**The problem.** Pt is deposited on Pt(111), and islands larger than the critical size $i$ are counted at saturation. The densities below were made up for this exercise and rounded as data are. Here $n=N/N_0$ is the island density per adsorption site, and $f=F/N_0$ is the flux per site.

| Run | $T$ (K) | $f$ (s$^{-1}$) | $n$ |
|---|---|---|---|
| A | 200 | 0.001 | 4.2 × 10⁻⁴ |
| B | 200 | 0.1 | 1.9 × 10⁻³ |
| C | 150 | 0.001 | 2.2 × 10⁻³ |

Each $n$ has an independent relative standard error $\varepsilon=$ 5 %; $T$ and $f$ are taken as error-free. Find $i$, and the barrier $E_d$ and prefactor $\nu$ of the adatom hop rate $\Gamma=\nu e^{-E_d/kT}$. Assumed model values are the capture numbers $\sigma_i=$ 3 (critical clusters) and $\sigma=$ 7 (stable islands), and the saturation coverage $\theta_s=$ 0.15. These values, $i$ and $\nu$ are the same in all runs.

**Margin 1: where $i+2$ comes from.** Let $w=DN_0$. Without re-evaporation, and with capture by immobile two-dimensional islands as the main adatom loss, the adatom density per site is $n_1=f/(\sigma wn)$. Equilibrium of subcritical clusters gives $n_i=C_in_1^ie^{E_i/kT}$, where $C_i$ counts configurations and $E_i\ge0$ is the cluster's binding energy. Nucleation at the rate $\sigma_iwn_1n_i$, with $d\theta=f\,dt$, then gives

$$\frac{dn}{d\theta}=\frac{\sigma_iC_i}{\sigma^{i+1}}\left(\frac fw\right)^i\frac{e^{E_i/kT}}{n^{i+1}} .$$

The factor $n^{-(i+1)}$ moves to the left. Integration to $\theta_s$, with the starting transient neglected, gives

$$n=\left[\frac{(i+2)\theta_s\sigma_iC_i}{\sigma^{i+1}}\right]^{\frac1{i+2}}\left(\frac{F}{DN_0^2}\right)^{\frac i{i+2}}e^{E_i/((i+2)kT)} .$$

**Margin 2: from $D$ to hops.** For uncorrelated hops of length $a$ on a triangular lattice, $D=\Gamma a^2/4$ and $N_0=2/(\sqrt3a^2)$. Hence $w=\Gamma/(2\sqrt3)$.

**Margin 3: flux gives $i$.** Runs A and B give

$$p=\frac{\ln(n_B/n_A)}{\ln(f_B/f_A)},\quad i=\frac{2p}{1-p},\quad \delta i=\frac{2}{(1-p)^2}\frac{\sqrt2\,\varepsilon}{\ln(f_B/f_A)} .$$

The result is $i=$ 0.98 ± 0.07. The integer 1 lies within one standard error, and 2 lies more than ten away. So $i=1$, with $C_1=1$ and $E_1=0$.

**Margin 4: temperature gives a combination.** The slope of $\ln n$ against $1/kT$ is $(E_i+iE_d)/(i+2)$. With $i=1$ it becomes $E_d/3$, so runs A and C give

$$E_d=\frac{3k\ln(n_C/n_A)}{1/T_C-1/T_A},\qquad \delta E_d=\frac{3\sqrt2\,k\,\varepsilon}{1/T_C-1/T_A} .$$

Thus $E_d=$ 0.257 ± 0.011 eV.

**Margin 5: the prefactor inherits the barrier's error.** Solving run A for the hop rate gives

$$\Gamma(T_A)=\frac{6\sqrt3\,\theta_s\sigma_1f_A}{\sigma^2n_A^3},\qquad \nu=\Gamma(T_A)e^{E_d/kT_A} .$$

Since $E_d$ contains $n_A$ too, the errors must be combined before squaring. With $g=T_C/(T_A-T_C)$,

$$\ln\nu=\text{const}-3(1+g)\ln n_A+3g\ln n_C,$$

$$\delta\ln\nu=3\varepsilon\sqrt{(1+g)^2+g^2} .$$

The model's prefactor is $\nu=$ 3.8 × 10¹² s$^{-1}$, with $\delta\ln\nu=$ 0.75, a factor of 2.1 either way.

**Margin 6: what the data fix better.** The hop rate $\Gamma(T_A)=$ 1.3 × 10⁶ s$^{-1}$ has the smaller logarithmic error $3\varepsilon=$ 0.15, because it needs no extrapolation in $1/T$. A common error in $\theta_s\sigma_1/\sigma^2$ rescales $\Gamma$ and $\nu$ by the same factor and leaves $E_d$ unchanged.

The error of $\ln\Gamma$ is smallest between the two measured temperatures and climbs toward $1/T=0$, where it becomes $\delta\ln\nu$. The curve is the standard error of $\ln\Gamma(T)=\ln\nu-E_d/kT$, propagated from $n_A$ and $n_C$ with $i=1$, $\varepsilon=$ 5 %, $T_A=$ 200 K, $T_C=$ 150 K and the assumed model values held fixed.

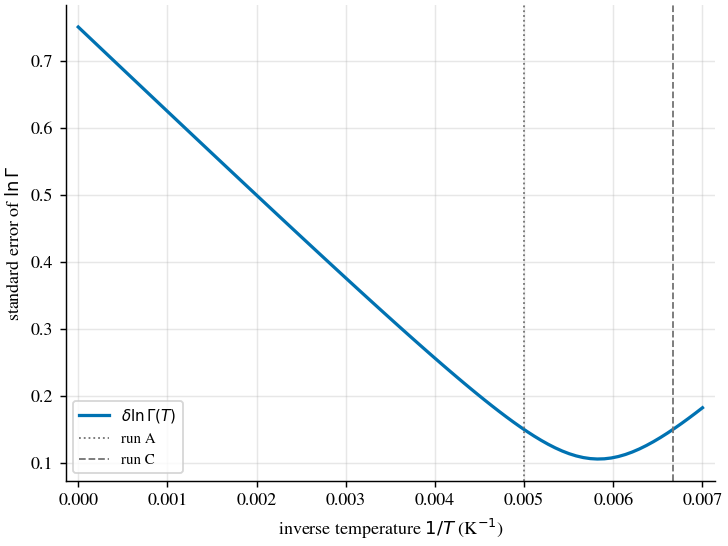

